Gaussian generating functional and the inverse relation of its Legendre transform

1. Premises

Represent a fluctuating field by N real variables φ = (φ₁, φ₂, …), such as its values on a grid or its mode amplitudes. N is finite, so functional derivatives are ordinary partial derivatives. The variables are measured in fixed units, which makes the arguments of logarithms pure numbers. A dot denotes the scalar product and I the unit matrix.

Give φ a probability density proportional to exp(−S(φ) + J·φ), where the real vector J is called the source. Define

Z(J) = ∫ exp(−S(φ) + J·φ) dᴺφ,   W(J) = ln Z(J).   (1)

We assume that S is real and continuous on all of ℝᴺ and that Z(J) is finite for every J. Brackets ⟨…⟩ denote averages with this density.

For J in a bounded region, any power of φ times exp(J·φ) is bounded in magnitude by a finite sum of exponentials with other fixed sources. These are integrable against exp(−S) by assumption, so we may differentiate under the integral as often as we wish.

2. What W generates

Predict: each derivative of Z brings down one factor of φ. What do the first two derivatives of ln Z give?

The first is the mean,

∂W/∂Jᵢ = (1/Z) ∂Z/∂Jᵢ = ⟨φᵢ⟩ ≡ mᵢ.   (2)

The second derivative also acts on the factor 1/Z, which subtracts the product of the means:

∂²W/∂Jᵢ∂Jⱼ = ⟨φᵢφⱼ⟩ − mᵢmⱼ ≡ Gᵢⱼ.   (3)

Thus the matrix W″ of second derivatives is the covariance G. For a vector v ≠ 0,

v·Gv = ⟨[v·(φ − m)]²⟩ > 0,

because the density is positive everywhere and the square vanishes just on a hyperplane. Hence G is positive definite and invertible, and W is strictly convex.

3. The Gaussian weight

Take S = ½ φ·Aφ, with A real, symmetric and positive definite.

Predict: which shift of φ removes the term linear in φ from the exponent?

Put φ = χ + A⁻¹J. By the symmetry of A,

−½ φ·Aφ = −½ χ·Aχ − J·χ − ½ J·A⁻¹J,
J·φ = J·χ + J·A⁻¹J.

The terms J·χ cancel in the sum, leaving

−½ φ·Aφ + J·φ = −½ χ·Aχ + ½ J·A⁻¹J.

The shift has unit Jacobian. By the spectral theorem, an orthogonal change of variables, which also preserves volume, brings A to diagonal form with eigenvalues aₖ > 0. The integral over χ then splits into N factors

∫ exp(−aₖy²/2) dy = √(2π/aₖ),

each taken over the whole real line. Take the logarithm of their product and use ∑ₖ ln aₖ = Tr ln A:

W(J) = ½ J·A⁻¹J − ½ Tr ln A + (N/2) ln 2π.   (4)

Equations (2) and (3) now give m = A⁻¹J and G = A⁻¹. The source moves the mean of a Gaussian field and leaves its covariance unchanged.

4. Wick's theorem

Let ⟨…⟩₀ denote the Gaussian average at J = 0. From (1) and (4),

⟨exp(J·φ)⟩₀ = Z(J)/Z(0) = exp(½ J·GJ) = ∑ₙ (J·GJ)ⁿ/(2ⁿ n!),   (5)

with n running from 0 to ∞. A moment is obtained by differentiating once for each of its factors and then setting J = 0.

Predict: how many terms does ⟨φ₁φ₂φ₃φ₄⟩₀ contain, and with what coefficients?

The series contains even powers of J alone, so odd moments vanish. A moment of order 2n comes from the term with (J·GJ)ⁿ. Its 2n derivatives can be assigned to the 2n factors of J in (2n)! ways, and each assignment groups the indices into n pairs.

A given pairing occurs 2ⁿ n! times: its pairs can be distributed over the n matrices G in n! orders, and each pair can be reversed because G is symmetric. This number cancels the denominator in (5). The result is Wick's theorem: an even moment is the sum, over all pairings of its indices, of the product of one G for each pair. For four factors,

⟨φ₁φ₂φ₃φ₄⟩₀ = G₁₂G₃₄ + G₁₃G₂₄ + G₁₄G₂₃.   (6)

The number of pairings is (2n)!/(2ⁿ n!). For a single variable this gives ⟨φ⁴⟩₀ = 3G² and ⟨φ⁶⟩₀ = 15G³.

5. The Legendre transform

Return to any S that satisfies the premises of section 1. To use the mean as the independent variable, define

Γ(m) = max over J of [J·m − W(J)].   (7)

To see that the maximum exists, restrict the integral in (1) to the ball of unit radius centred on m + 2J/|J|. In that ball J·(φ − m) ≥ |J|. All such balls lie within a distance 3 of m, where the continuous function S is bounded. Therefore

W(J) − J·m ≥ |J| + C,

with C independent of J. The bracket in (7) tends to −∞ as |J| grows, so it attains a maximum. Strict concavity of the bracket makes the maximizing source J(m) unique.

At the maximum ∂W/∂Jᵢ = mᵢ, so J(m) is the source that produces the mean m. Since W″ is invertible, the inverse function theorem makes J(m) smooth.

Predict: in differentiating Γ = J(m)·m − W(J(m)), what happens to the terms that contain ∂J/∂m?

They cancel by (2):

∂Γ/∂mᵢ = Jᵢ + ∑ₖ (mₖ − ∂W/∂Jₖ) ∂Jₖ/∂mᵢ = Jᵢ.   (8)

Predict: the gradients of W and Γ are inverse maps. What follows for their second derivatives?

Differentiate (8) with respect to Jⱼ, regarding m as a function of J. The chain rule gives

∑ₖ (∂²Γ/∂mᵢ∂mₖ)(∂mₖ/∂Jⱼ) = δᵢⱼ.

By (2) and (3) the second factor is Gₖⱼ. Hence

Γ″(m) W″(J) = I,   or   Γ″ = G⁻¹,   (9)

where m and J are linked by (2). No Gaussian form was assumed in this step.

For the Gaussian weight, inserting J = Am and (4) into (7) gives

Γ(m) = ½ m·Am + ½ Tr ln A − (N/2) ln 2π.

Thus Γ″ = A and W″ = A⁻¹, in agreement with (9).

6. The Dyson and Ornstein–Zernike equations

Let S = ½ φ·Aφ + V(φ), with an interaction V such that the premises still hold. Put G₀ = A⁻¹ and define the self-energy Π, with this choice of sign, by Γ″ = A − Π.

Predict: what does (9) become when multiplied from the left by G₀?

From (A − Π)G = I we get G − G₀ΠG = G₀, which is Dyson's equation:

G = G₀ + G₀ΠG.   (10)

For example, take one variable with S = aφ²/2 + λφ⁴, where a > 0 and λ ≥ 0. At J = 0 the mean vanishes by symmetry. Differentiating the normalized average ⟨φ²⟩ at λ = 0, from the side of positive λ, and using Wick's theorem gives

dG/dλ = −(⟨φ⁶⟩₀ − ⟨φ²⟩₀⟨φ⁴⟩₀) = −(15 − 3)/a³.

To first order in λ, therefore, G = 1/a − 12λ/a³. Its inverse is Γ″ = a + 12λ/a, so Π = −12λ/a.

For a second form of (9), let φᵢ represent the amount of fluid in cell i, in a state with all mᵢ > 0. Let D be the diagonal matrix with entries mᵢ. Define the total correlation h and the direct correlation c by

G = D + DhD,   Γ″ = D⁻¹ − c.

Predict: which equation links h and c?

Multiplying out Γ″G = I gives I + hD − cD − cDhD = I. Cancel I and multiply from the right by D⁻¹:

h = c + cDh.   (11)

This is the Ornstein–Zernike equation. Equations (10) and (11) are the same inverse relation, with different reference parts split off from Γ″.

7. Illustration: capillary-wave width of a liquid-metal surface

Consider a model for the free surface of a liquid metal such as gallium. A liquid of uniform mass density ρ and surface tension γ lies below the height u(r), with vacuum above it. The position r ranges over a periodic square of side L, and a reservoir fixes the reference level u = 0.

The model's energy is γ times the excess area, kept to second order in the slope, plus the work done against the gravitational acceleration g:

E = ½ ∫ [γ|∇u|² + ρgu²] d²r.

At temperature T we take classical statistics, S = E/(k_B T), with k_B the Boltzmann constant. We retain the wave vectors with |q| ≤ Q, so N is finite.

Expand u = ∑ₖ φₖfₖ(r). The functions fₖ are the constant 1 and, for each pair ±q ≠ 0, the two functions √2 cos(q·r) and √2 sin(q·r). They are orthogonal, and each has mean square 1.

Predict: what is the matrix A in this basis?

Orthogonality removes the cross terms, and the gradient contributes a factor q². Thus A = Γ″ is diagonal, and (9) gives the variance of each amplitude:

Aₖₖ = L²(γqₖ² + ρg)/(k_B T),   Gₖₖ = k_B T/[L²(γqₖ² + ρg)].

At zero source the mean height vanishes, and its variance is σ² = ∑ₖ Gₖₖfₖ(r)². Each pair ±q contributes 2cos²(q·r) + 2sin²(q·r) = 2 times its Gₖₖ. The sum therefore counts each wave vector once and is independent of r.

As L → ∞ at fixed Q, the sum over wave vectors becomes L²∫d²q/(2π)². With the capillary length ℓ = √(γ/(ρg)), and q running from 0 to Q,

σ² = [k_B T/(2π)] ∫ q dq/(γq² + ρg) = [k_B T/(4πγ)] ln(1 + Q²ℓ²).   (12)

Choosing Jₖ = t fₖ(r) in (5) gives ⟨exp(tu)⟩₀ = exp(t²σ²/2), so the local height is Gaussian. The mean density at level z is ρ times the probability that u > z, namely (ρ/2) erfc(z/(√2 σ)), where erfc is the complementary error function. In this sense σ is the width of the surface.

Take T = 310 K and g = 9.8 m/s². Assume the round model parameters γ = 0.7 N/m, ρ = 6000 kg/m³ and Q = 5 nm⁻¹. The results belong to this model and are not data for gallium:

ℓ = 3.45 mm,
k_B T/(4πγ) = 4.87 × 10⁻⁴ nm²,
ln(1 + Q²ℓ²) = 33.3,
σ = 0.127 nm.

Predict: does halving Q halve the width?

It does not, because Q enters (12) through the logarithm. That logarithm falls to 31.9, and the model's width decreases by 2.1 percent, from 0.127 nm to 0.125 nm.

The plot below shows the width σ from (12) against the cutoff Q on logarithmic axes, at fixed T = 310 K, γ = 0.7 N/m and ℓ = 3.45 mm. The width is proportional to Q only for Qℓ ≪ 1; for Qℓ ≫ 1 it grows as the square root of ln(Qℓ). The assumed cutoff of 5 nm⁻¹ lies about 7 decades above 1/ℓ, where the curve is nearly flat.

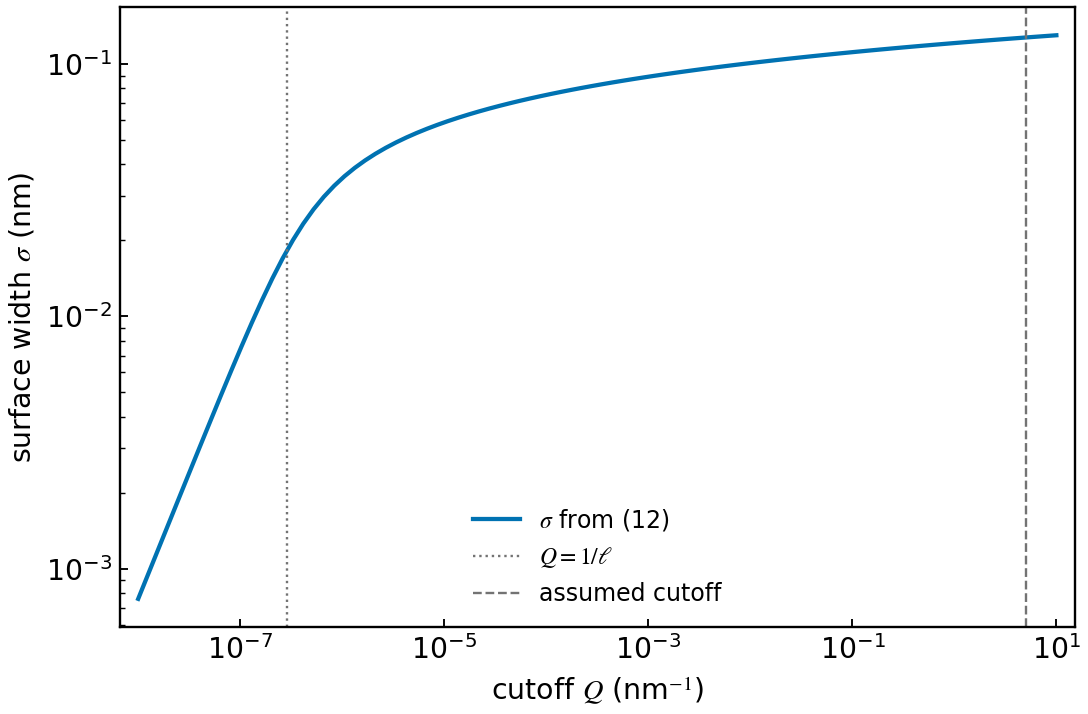

